**Question: What changes the composition noise when Cr–SiO grains are flash evaporated?**

I drop equal composite grains, each containing chromium and silicon monoxide, onto a hot surface. They land at random times at a mean rate f = 1000 per second. I model the release from each grain as exponential in time, with assumed rates a = 8 per second for SiO and b = 2 per second for Cr. These are model parameters, not measured properties of the materials.

The quantity I care about is σ, the standard deviation of ln(J_A/J_B), where J_A is the instantaneous SiO flux and J_B the Cr flux. What happens to σ if I make one of these changes, starting from the same initial state each time?

1. Double the number of grains fed per second.
2. Heat the surface so that both release rates double.
3. Double the Cr release rate alone.
4. Double the SiO release rate alone.
5. Halve the grain diameter at the same mass feed.
6. Double the amount of Cr in each grain, with f, a and b unchanged.

**Answer**

σ falls for changes 1, 3 and 5, rises for 2 and 4, and stays the same for 6. The reason is that each grain first makes the vapour too rich in SiO and later too rich in Cr. The noise depends on how different these two time courses are and on how many grains overlap.

**The result behind the predictions**

I take the arrivals as a Poisson process that has run long enough to be stationary. Both vapours reach the film with constant collection factors and no delay, so these factors cancel from relative fluctuations.

Let a grain contain N_A units of SiO and N_B atoms of Cr. At time u after landing it releases N_A a e^(−au) of the first and N_B b e^(−bu) of the second per unit time. Each exponential, multiplied by its rate, integrates to 1, so the mean fluxes are f N_A and f N_B.

Define the relative deviations

x = J_A/(f N_A) − 1 and y = J_B/(f N_B) − 1.

To find their variances, divide past time into intervals of width w. The numbers of arrivals in different intervals are independent, each with mean and variance fw. If an arrival at age u contributes g(u) to one sum and h(u) to another, the covariance of the sums is fw Σ g h. As w → 0 this becomes f ∫ g h du, taken from 0 to ∞.

Here g = (a/f) e^(−au) and h = (b/f) e^(−bu). Therefore

Var x = a/(2f)
Var y = b/(2f)
Cov(x, y) = ab/[f(a + b)].

For small deviations, ln(J_A/J_B) = ln(N_A/N_B) + x − y to first order. Its variance is Var x + Var y − 2 Cov(x, y), which gives

σ² = (a − b)² / [2f(a + b)], for f ≫ a and f ≫ b.

For your initial state, σ = 0.0424. To first order this is also the relative standard deviation of the flux ratio.

**1. Twice as many grains per second**

*Reasoning.* More grains overlap, so SiO-rich young grains and Cr-rich old grains average out better. The variance goes as 1/f, so σ should fall by a factor √2.

*Calculation.* Replacing f by 2f gives σ = 0.0300, which is 0.707 times the initial value.

**2. Both release rates doubled**

*Reasoning.* It is tempting to expect faster evaporation to smooth the composition. But each grain now finishes sooner, so fewer grains overlap. If time is measured in units of 1/a, doubling both rates is the same as halving the feed. The noise must rise by √2.

*Calculation.* Replacing a by 2a and b by 2b doubles σ². The new value is σ = 0.0600, or 1.41 times the initial one.

**3. Cr release rate alone doubled**

*Reasoning.* Cr is the slower component, so its time course moves towards that of SiO. Use σ ∝ |a − b|/√(a + b). Initially a = 4b, in terms of the old b. The difference of the rates shrinks from 3b to 2b, while their sum grows from 5b to 6b. Both changes lower σ, so it must fall below 2/3 of its initial value.

*Calculation.* The factor is (2/3)√(5/6) = 0.609, giving σ = 0.0258.

The Cr flux by itself becomes noisier: its relative standard deviation √(b/(2f)) rises from 0.0316 to 0.0447. The ratio still becomes steadier because the two fluxes now fluctuate more nearly together. Their correlation coefficient, 2√(ab)/(a + b), rises from 0.800 to 0.943.

**4. SiO release rate alone doubled**

*Reasoning.* Now the faster component gets faster still, and the time courses move apart. The difference of the rates grows from 3b to 7b. Their sum also grows, from 5b to 9b, which offsets part of the increase. So σ should rise, but by less than 7/3.

*Calculation.* The factor is (7/3)√(5/9) = 1.74, giving σ = 0.0738.

The opposite signs in changes 3 and 4 follow from the derivatives:

∂σ²/∂a = (a − b)(a + 3b) / [2f(a + b)²]
∂σ²/∂b = −(a − b)(3a + b) / [2f(a + b)²].

For a > b the first is positive and the second negative. Speeding up the slower component lowers the noise until the rates are equal, where this first-order variance vanishes. Speeding up the faster component raises it.

The standard deviation σ is plotted against the Cr release rate b for the initial SiO release rate, a = 8 per second, and for its double, 16 per second, with f fixed at 1000 per second. Each curve falls to zero at b = a and rises again beyond it. At both marked values of b, the initial one and its double, the curve for the larger a lies higher.

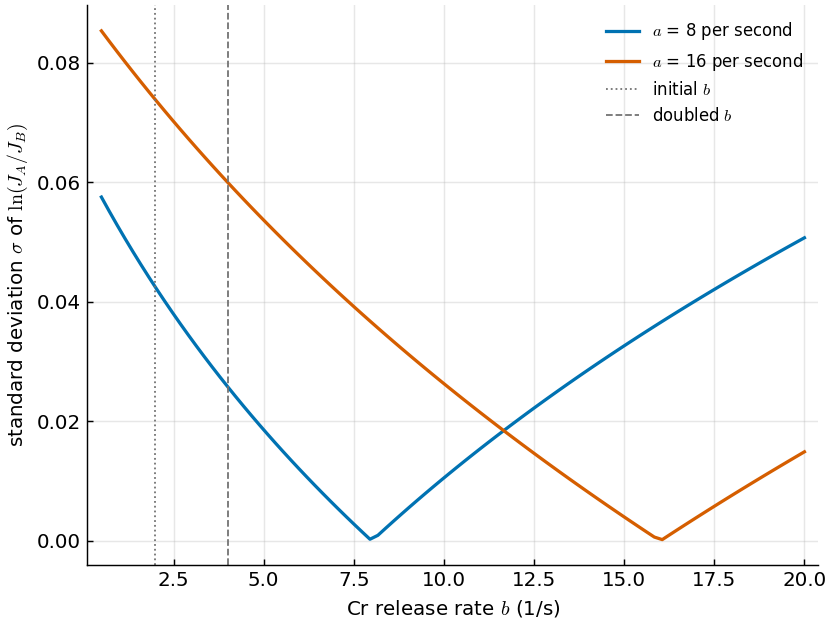

You also cannot multiply the separate factors from 3 and 4 to predict change 2. Their product is 1.06, whereas doubling both rates gives 1.41. The effect of changing one rate depends on the value of the other.

**5. Half the grain diameter at the same mass feed**

*Reasoning.* This needs one more assumption: release is limited by the surface, so both rates scale as surface divided by volume, or 1/diameter. Grain shape, density and composition stay fixed. Each grain then has 1/8 of the mass, so 8 times as many arrive per second. Both release rates double. The larger feed lowers σ² by 8 and the faster release raises it by 2, leaving a net factor of 1/4.

*Calculation.* With 8f, 2a and 2b, σ = 0.0212, which is half the initial value. Under this assumption σ is proportional to grain diameter at fixed mass feed.

**6. Twice as much Cr in each grain**

*Reasoning.* Every Cr burst doubles, but so does the mean Cr flux. The relative deviation y is unchanged.

*Calculation.* N_B does not appear in σ², so σ remains 0.0424. What changes is the first-order mean of ln(J_A/J_B), which shifts by −ln 2 = −0.693. The film composition changes, but its relative flux noise does not.

**Does the small-fluctuation premise survive the changes?**

The largest relative variance of either flux in any of these cases is that of SiO in changes 2 and 4. It equals 2a/(2f) = 0.00800, which is below 1/100. All six predictions therefore use the formula in the regime of small deviations for which it was derived.